# Ammonia–hydrogen window for germanium nitride growth

Germanium nitride can form from germanium and ammonia by

$$3\,\mathrm{Ge}+4\,\mathrm{NH_3}\rightleftharpoons \mathrm{Ge_3N_4}+6\,\mathrm{H_2}. \tag{A}$$

Let $K$ be the equilibrium constant of (A). The nitride is favoured over germanium when

$$\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}>K^{-1/4}.$$

The carrier gas N₂ has no place in this condition if it is kinetically inert. The sections below work through an attempt that judges by N₂ all the same, find its faulty line, and derive the condition.

## Premises and conventions

- Each $p_i$ is a partial pressure at the germanium surface divided by the standard pressure of 1 bar. It is a pure number, equal to the pressure in bar. $P$ is the total pressure in the same units.
- The gas is ideal. Germanium and the nitride are pure condensed phases with activity 1.
- Temperature and total pressure are constant.
- N₂ is inert at the germanium surface: during the process it is neither consumed nor released there.
- "Favoured" means that the Gibbs energy falls when reaction (A) advances in the given gas.

Two further reactions serve as bookkeeping:

$$3\,\mathrm{Ge}+2\,\mathrm{N_2}\rightleftharpoons \mathrm{Ge_3N_4} \tag{N}$$

$$2\,\mathrm{NH_3}\rightleftharpoons \mathrm{N_2}+3\,\mathrm{H_2} \tag{C}$$

Adding (N) and twice (C) cancels N₂ and gives (A). Hence

$$\Delta G_A^\circ=\Delta G_N^\circ+2\,\Delta G_C^\circ,\qquad K=K_N K_C^2,$$

where each constant is $\exp(-\Delta G^\circ/RT)$.

## The model process

The furnace is at 700 °C, which is 973.15 K, and the total pressure is 1 bar. The feed is ammonia in N₂ with an ammonia mole fraction $y=$ 0.05. Hot walls upstream of the wafer crack a fraction $x=$ 0.2 of the ammonia into N₂ and H₂.

One mole of feed then becomes $y(1-x)$ of NH₃, $\tfrac32yx$ of H₂ and $1-y+\tfrac12yx$ of N₂. The sum is $1+yx$ moles. Dividing by this sum gives the pressures at the wafer:

| Gas | Partial pressure in bar |
|---|---|
| NH₃ | 0.0396 |
| H₂ | 0.0149 |
| N₂ | 0.946 |

The thermochemistry is that of a model system. Its assumed standard Gibbs energies at the furnace temperature are $\Delta G_N^\circ=$ 230 kJ/mol and $\Delta G_C^\circ=$ −120 kJ/mol, each per mole of reaction as written. They give $\Delta G_A^\circ=$ −10 kJ/mol and

- $K_N=$ 4.52 × 10⁻¹³,
- $K_C=$ 2.76 × 10⁶,
- $K=$ 3.44.

All numerical verdicts below belong to this model.

## A wrong attempt

**This attempt is wrong. Its answer must not be used.**

> **W1.** The nitride is favoured when nitrogen at the surface has a high enough chemical potential:
> $$3\mu_{\mathrm{Ge}}+4\mu_{\mathrm{N}}>\mu_{\mathrm{Ge_3N_4}}.$$
>
> **W2.** Most of the gas at the wafer is N₂, so N₂ sets the chemical potential of nitrogen:
> $$\mu_{\mathrm N}=\tfrac12\,\mu_{\mathrm{N_2}}.$$
>
> **W3.** With $\mu_{\mathrm{N_2}}=\mu_{\mathrm{N_2}}^\circ+RT\ln p_{\mathrm{N_2}}$, the driving force is
> $$\Delta G_{\mathrm{W}}=\Delta G_N^\circ-2RT\ln p_{\mathrm{N_2}}.$$
> It is negative when $p_{\mathrm{N_2}}>K_N^{-1/2}$.
>
> **W4.** The required N₂ pressure is 1.49 × 10⁶ bar. The furnace offers 0.946 bar, and $\Delta G_{\mathrm W}=$ 231 kJ/mol is positive.
>
> **W5.** Therefore nitride growth is not favoured in this furnace, whatever the ammonia and hydrogen pressures are at this N₂ pressure.

## The symptom

Replace the N₂ in the feed by argon, and keep the NH₃ and H₂ pressures at the wafer as they were. By premise, N₂ took no part in any reaction at the germanium surface. Argon takes none either. The reacting substances and their pressures are the same as before, so the driving force for growth must be the same too.

The wrong attempt disagrees. After the exchange, the N₂ left in the gas is what cracking has supplied, 0.00495 bar. The value of $\Delta G_{\mathrm W}$ rises by

$$2RT\ln\frac{p_{\mathrm{N_2}}^{\text{before}}}{p_{\mathrm{N_2}}^{\text{after}}},$$

which is 85.0 kJ/mol. A swap of one spectator for another has changed the computed driving force.

A second sign is in W5. Its verdict contains neither the ammonia nor the hydrogen pressure, although these are the gases that reaction (A) consumes and makes.

## The faulty line

The faulty line is **W2**. The equation $\mu_{\mathrm N}=\tfrac12\mu_{\mathrm{N_2}}$ states that nitrogen at the surface is in exchange equilibrium with N₂. The inertness of N₂ rules out that exchange. A large amount of a gas does not open a reaction path for it.

W1 is sound, and W3 follows correctly from W2. The value of $\Delta G_{\mathrm W}$ even answers a question, though a different one: which way would reaction (N) run if its path were open? Because $\Delta G_{\mathrm W}$ is positive here, an open path would let the nitride decompose into germanium and N₂. The premise closes this path. Nitride grown from ammonia in this gas is therefore metastable with respect to release of N₂.

The open source of nitrogen is ammonia, with hydrogen as the by-product. The replacement for W2 is

$$\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\,\mu_{\mathrm{H_2}}.$$

## The mended derivation

**Step 1: write the Gibbs energy.** Let reaction (A) advance by $\xi$ moles. The amounts of gas become

$$n_{\mathrm{NH_3}}=n_{\mathrm{NH_3}}^0-4\xi,\qquad n_{\mathrm{H_2}}=n_{\mathrm{H_2}}^0+6\xi,\qquad n_{\mathrm{N_2}}=n_{\mathrm{N_2}}^0.$$

With $n$ the total amount of gas, $p_i=Pn_i/n$ and $\mu_i=\mu_i^\circ+RT\ln p_i$. Up to a constant,

$$G(\xi)=\xi\left(\mu_{\mathrm{Ge_3N_4}}^\circ-3\mu_{\mathrm{Ge}}^\circ\right)+\sum_{\text{gases}}n_i\mu_i .$$

**Step 2: differentiate.** The product rule gives

$$\frac{dG}{d\xi}=\mu_{\mathrm{Ge_3N_4}}^\circ-3\mu_{\mathrm{Ge}}^\circ-4\mu_{\mathrm{NH_3}}+6\mu_{\mathrm{H_2}}+\sum_{\text{gases}}n_i\frac{d\mu_i}{d\xi}.$$

N₂ is still present in the last sum, because its partial pressure changes when the total amount of gas changes. The sum as a whole vanishes:

$$\sum_{\text{gases}} n_i\frac{d\mu_i}{d\xi}=RT\sum_{\text{gases}}\left(\frac{dn_i}{d\xi}-\frac{n_i}{n}\frac{dn}{d\xi}\right)=RT\left(\frac{dn}{d\xi}-\frac{dn}{d\xi}\right)=0.$$

So N₂ leaves no term of its own in the driving force.

**Step 3: collect the standard terms.** They add up to $\Delta G_A^\circ=-RT\ln K$, and

$$\Delta G_A=\frac{dG}{d\xi}=-RT\ln K+RT\ln\frac{p_{\mathrm{H_2}}^6}{p_{\mathrm{NH_3}}^4}.$$

**Step 4: demand a falling Gibbs energy.** The condition $\Delta G_A<0$ means

$$\frac{p_{\mathrm{H_2}}^6}{p_{\mathrm{NH_3}}^4}<K.$$

Both sides are positive. Taking reciprocals reverses the inequality, and the positive fourth root preserves it:

$$\boxed{\;X\equiv\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}>K^{-1/4}\;}$$

Equality marks coexistence of germanium and nitride under the closed N₂ path. Below the threshold, hydrogen drives the reverse reaction, which turns nitride into germanium and ammonia.

**Step 5: insert the setting.** The gas has $X=$ 21.9, and the threshold is $K^{-1/4}=$ 0.734. The condition is met. The driving force is $\Delta G_A=$ −110 kJ/mol, so **nitride growth is favoured**, contrary to W5.

The verdict can be tested against the assumed thermochemistry. From Step 3, $\Delta G_A$ is negative for this gas as long as $\Delta G_A^\circ<4RT\ln X$. The right-hand side is 99.9 kJ/mol, while the model uses −10 kJ/mol.

## The size of the error

Both criteria can be put on one scale. Define $p^*$ as the N₂ pressure that would give nitrogen the same chemical potential as the actual ammonia and hydrogen do. It follows from the equilibrium condition of (C):

$$p^*=K_C\,\frac{p_{\mathrm{NH_3}}^2}{p_{\mathrm{H_2}}^3}=K_C X^2 .$$

This is a measure of chemical potential on the ideal-gas scale. It is no mechanical pressure in the furnace. Using $\Delta G_A^\circ=\Delta G_N^\circ-2RT\ln K_C$ in Step 3 gives

$$\Delta G_A=\Delta G_N^\circ-2RT\ln p^* .$$

This has the form of W3, with $p^*$ in the place of $p_{\mathrm{N_2}}$. Subtraction yields the error of the wrong attempt:

$$\Delta G_{\mathrm W}-\Delta G_A=2RT\ln\frac{p^*}{p_{\mathrm{N_2}}}.$$

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Nitrogen pressure used, in bar | 0.946 | 1.32 × 10⁹ |
| Pressure needed on this scale, in bar | 1.49 × 10⁶ | 1.49 × 10⁶ |
| Driving force in kJ/mol | 231 | −110 |
| Favoured phase | germanium | nitride |

The wrong attempt understates the effective nitrogen pressure by a factor of 1.40 × 10⁹. In the driving force, the error is 341 kJ/mol per mole of Ge₃N₄, enough to reverse the sign.

The two criteria agree when $p^*=p_{\mathrm{N_2}}$, which is the equilibrium condition of ammonia cracking. Judging by the N₂ pressure thus amounts to assuming that ammonia, hydrogen and N₂ have reached equilibrium with one another. The gas in this process has not.

## Using the window

### Hydrogen limit at a given ammonia pressure

Solving the boxed condition for hydrogen gives

$$p_{\mathrm{H_2}}<K^{1/6}\,p_{\mathrm{NH_3}}^{2/3}.$$

For the model at 700 °C:

| NH₃ in bar | Largest H₂ in bar | Largest ratio H₂/NH₃ |
|---|---|---|
| 0.01 | 0.0570 | 5.70 |
| 0.05 | 0.167 | 3.34 |
| 0.2 | 0.420 | 2.10 |

The permitted ratio of hydrogen to ammonia varies as $p_{\mathrm{NH_3}}^{-1/3}$. A fixed ratio is therefore no substitute for the condition itself: a more dilute gas tolerates more hydrogen per ammonia.

### How much ammonia may crack

For a feed with ammonia fraction $y$ and cracked fraction $x$ at total pressure $P$, the pressures at the wafer give

$$X=\frac{y(1-x)\sqrt{1+yx}}{\left(\tfrac32yx\right)^{3/2}\sqrt P}.$$

Its logarithmic derivative is

$$\frac{d\ln X}{dx}=-\frac1{1-x}+\frac{y}{2(1+yx)}-\frac{3}{2x}.$$

Since $yx<1+yx$, the middle term is smaller than $1/(2x)$, and the derivative is negative. $X$ falls steadily from infinity at $x\to0$ to zero at $x\to1$, so it crosses the threshold once. In the present furnace the crossing is at $x=$ 0.792. Nitride is favoured as long as a smaller fraction of the ammonia has cracked before reaching the wafer.

How much cracking does it take to turn the driving force against the nitride? The plot shows $\Delta G_A$ and the wrong attempt's $\Delta G_{\mathrm W}$ against the cracked fraction $x$, at 700 °C, a total pressure of 1 bar and a feed with $y=$ 0.05. $\Delta G_A$ climbs through zero at $x=$ 0.792, while $\Delta G_{\mathrm W}$ stays positive and almost level, and so misses the window altogether.

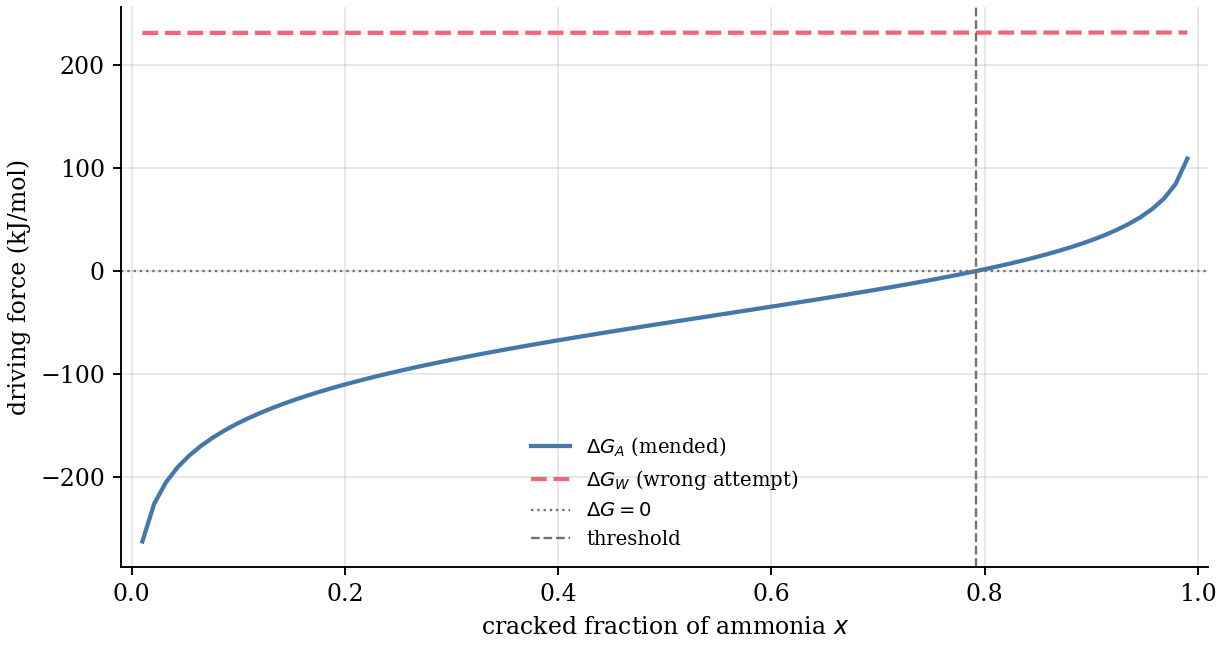

### Total pressure

Let the total pressure change at fixed gas composition. From W3 and Step 3,

$$\frac{d\,\Delta G_{\mathrm W}}{d\ln P}=-2RT,\qquad \frac{d\,\Delta G_A}{d\ln P}=+2RT .$$

The slopes are equal in size and opposite in sign. Reaction (A) turns four moles of gas into six, so low pressure favours it. The wrong criterion recommends high pressure.

**Practice problem.** The total pressure is lowered from 1 bar to 0.1 bar, with feed composition and cracked fraction unchanged. How does the driving force change, and what cracked fraction can now be tolerated?

**Solution.** The term $2RT\ln P$ lowers $\Delta G_A$ by 37.3 kJ/mol, so nitride is favoured more strongly. The wrong criterion would report an increase of the same size. With the new $P$ in the expression for $X$, the threshold is reached at $x=$ 0.918, compared with 0.792 at 1 bar.

## Checklist for the calculation

1. List the gases that can exchange nitrogen with the germanium surface. Under the premises here, the list contains NH₃, with H₂ as its by-product, and leaves out N₂.
2. Take the NH₃ and H₂ pressures at the wafer, after any cracking upstream.
3. Compare $p_{\mathrm{NH_3}}/p_{\mathrm{H_2}}^{3/2}$ with $K^{-1/4}$, with pressures divided by the standard pressure.
4. Exchange the inert carrier for another in thought, at fixed NH₃ and H₂ pressures. If the computed driving force changes, an inert gas has entered the criterion.